APPENDIX. THROUGH-THICKNESS RESISTANCE OF A Ni₃Sn₄ JOINT WITH FLAT VOIDS

Result

A Ni₃Sn₄ joint contains N insulating penny-shaped voids of radius a per unit volume, all parallel to the bond plane. For heat flow normal to that plane, and to first order in Na³,

k/k_eff = 1 + (8/3) N a³.   (1)

Here k is the conductivity of the void-free intermetallic and k_eff that of the joint. The added resistance stays finite when the void volume tends to zero. A model with one void and one unknown amplitude shows this.

Premises and conventions

The intermetallic is a homogeneous, isotropic conductor obeying Fourier's law, in steady state and without heat sources. The joint has thickness H and area A, isothermal faces and insulated side walls. Heat flows along +z, normal to the bond plane, with mean flux q. The temperature drop ΔT is that of the lower face minus that of the upper face, and k_eff = qH/ΔT. The voids carry no heat and lie far from each other and from the faces.

From one void to the joint

Each plane of constant z carries the same heat flow qA, and the part of the plane inside a void carries none. The integral of the z-flux over the solid is therefore qAH. By Fourier's law it also equals −k times the integral of ∂T/∂z over the solid. The divergence theorem turns the latter integral into surface terms:

qAH = k [A ΔT + Σ ∮ T n_z dS].

The sum runs over the voids, and n points from the void into the solid. Division by qAH and rearrangement give

k/k_eff = 1 + N S,   S = −(k/q) ∮ T n_z dS.   (2)

S has the dimension of a volume and is the same for all voids of equal shape, size and orientation in equal surroundings. The dilute premise now enters: each void is treated as if alone in an infinite solid with far flux q.

The one-amplitude model

Let the void first have a finite thickness. It is an oblate spheroid with radius a in the bond plane and half-height c = a cos θ, where 0 < θ < π/2. The flat void is the limit θ → π/2. Oblate coordinates with focal radius f = a sin θ are defined by

z = f ζ η,   ρ = f √[(1 + ζ²)(1 − η²)],   ζ ≥ 0,   −1 ≤ η ≤ 1.

The void surface is ζ = ζ₀ = cot θ. A function η g(ζ) satisfies Laplace's equation if

d/dζ [(1 + ζ²) dg/dζ] = 2g.

One solution is g = ζ, which is the uniform gradient. The other is

g(ζ) = 1 − ζ arccot ζ,

which falls off as 1/(3ζ²) at large ζ. With T measured from the temperature of the void's midplane, the trial solution is

T = −(q f/k) η [ζ + C g(ζ)].

It has the required far flux for any C. Zero normal flux at the void surface demands 1 + C g′(ζ₀) = 0. Since g′(ζ) = −arccot ζ + ζ/(1 + ζ²), and arccot ζ₀ = θ,

C = 1/(θ − sin θ cos θ).

All boundary conditions are now met. The solution of this exterior problem is unique up to a constant temperature, so no further mode is needed.

At the surface the bracket becomes

ζ₀ + C g(ζ₀) = sin²θ/(θ − sin θ cos θ),

and the surface temperature is

T = −(q a/k) η sin³θ/(θ − sin θ cos θ).

On the surface η = ±√(1 − ρ²/a²), with the plus sign on the upper half. Projection of both halves onto the bond plane gives ∮ η n_z dS = 4πa²/3. Equation (2) then yields the closed form

S = (4πa³/3) sin³θ/(θ − sin θ cos θ).   (3)

The flat limit

For θ → π/2 the void volume (4π/3) a³ cos θ tends to zero, while sin³θ → 1 and θ − sin θ cos θ → π/2. Hence

S → (4πa³/3)(2/π) = 8a³/3.   (4)

Insertion in equation (2) gives equation (1).

The finite value comes from a temperature jump across the flat void. The lower side is hotter than the upper side by

J(ρ) = (4q/πk) √(a² − ρ²),

and the integral of J over the disc is 8qa³/(3k). The disc has no volume, but it forces the heat to flow around its rim.

The opposite limit θ → 0 checks equation (3). It gives S = 2πa³, which is 3/2 times the volume of a sphere. For a flattening void the ratio of S to void volume is instead

sin³θ/[cos θ (θ − sin θ cos θ)],

which grows without bound as θ → π/2. Void volume fraction alone therefore does not fix the resistance.

The plot below shows S and the void volume, both divided by a³, against c/a = cos θ at fixed radius a, from the flat void almost to the sphere. As the void flattens, its volume falls linearly to zero, while S/a³ falls only to 8/3.

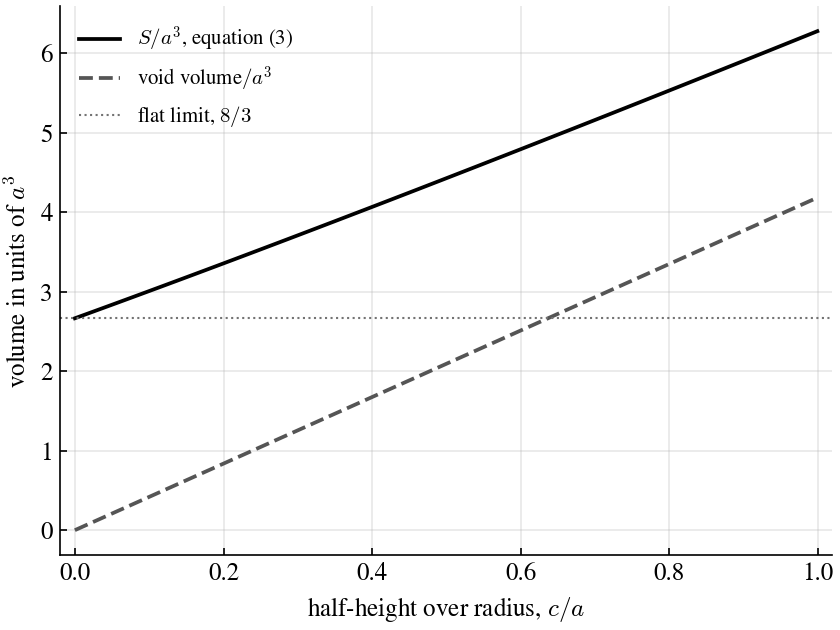

Numbers

The example joint has thickness H = 12000 nm, void radius a = 800 nm and void density N = 2 × 10¹⁰ cm⁻³. This gives Na³ = 0.01024. Equations (2) and (3) give, for three ratios of half-height to radius:

c/a = 0.1: S/a³ = 3.0093, void volume fraction 0.00429, k/k_eff = 1.03082
c/a = 0.01: S/a³ = 2.7007, void volume fraction 4.29 × 10⁻⁴, k/k_eff = 1.02765
c/a = 0.001: S/a³ = 2.6701, void volume fraction 4.29 × 10⁻⁵, k/k_eff = 1.02734
flat limit: S/a³ = 2.6667, void volume fraction 0, k/k_eff = 1.02731

Along this sequence the void volume falls to zero, and S/a³ falls to 8/3.

For absolute values the model layer is given an assumed conductivity k = 20 W/(m K). Its resistance for unit area is H/k = 0.00600 K cm²/W without voids and 0.006164 K cm²/W with flat voids. At a mean flux of 10⁶ W/m² the voids add 0.0164 K to the temperature drop across the joint. The jump at the centre of each void is 0.0509 K. These resistances and temperatures belong to the model layer; the ratio k/k_eff does not depend on k.

Comparison with the general statement

The one-void model gives the coefficient 8/3 in closed form. The step to many voids rests on the dilute premise, and a second way of applying that premise shows the order to which equation (1) is determined. Write x = 8Na³/3. If the far gradient at each void is set to the mean gradient ΔT/H, instead of the far flux being set to q, the void term in the averaged balance becomes x ΔT/H. Then

ΔT/H = q/k + x ΔT/H,   so   k/k_eff = 1/(1 − x).

The two forms differ by x²/(1 − x). They share the term linear in x and differ at second order, so the one-void solution fixes the linear term alone. In the example x = 0.02731, and the two forms differ by 7.67 × 10⁻⁴.

For flat voids of unequal radii, the sum in the averaged balance replaces Na³ by the sum of aᵢ³ per unit volume. Suppose that each void of radius a is divided into m separate equal discs with the same total area, and that the dilute premise still holds. Each disc has radius a/√m, and the added resistance falls by the factor 1/√m. Four discs in place of one halve it. Total void area alone therefore does not fix the resistance either.

The same ratio holds for electric current normal to the bond plane, under the corresponding premises. Temperature is replaced by electric potential, heat flux by current density and k by electrical conductivity. Ohm's law and charge conservation then give the same equation and boundary conditions, so the electrical resistance of the joint also rises by the factor 1 + 8Na³/3 to first order in Na³.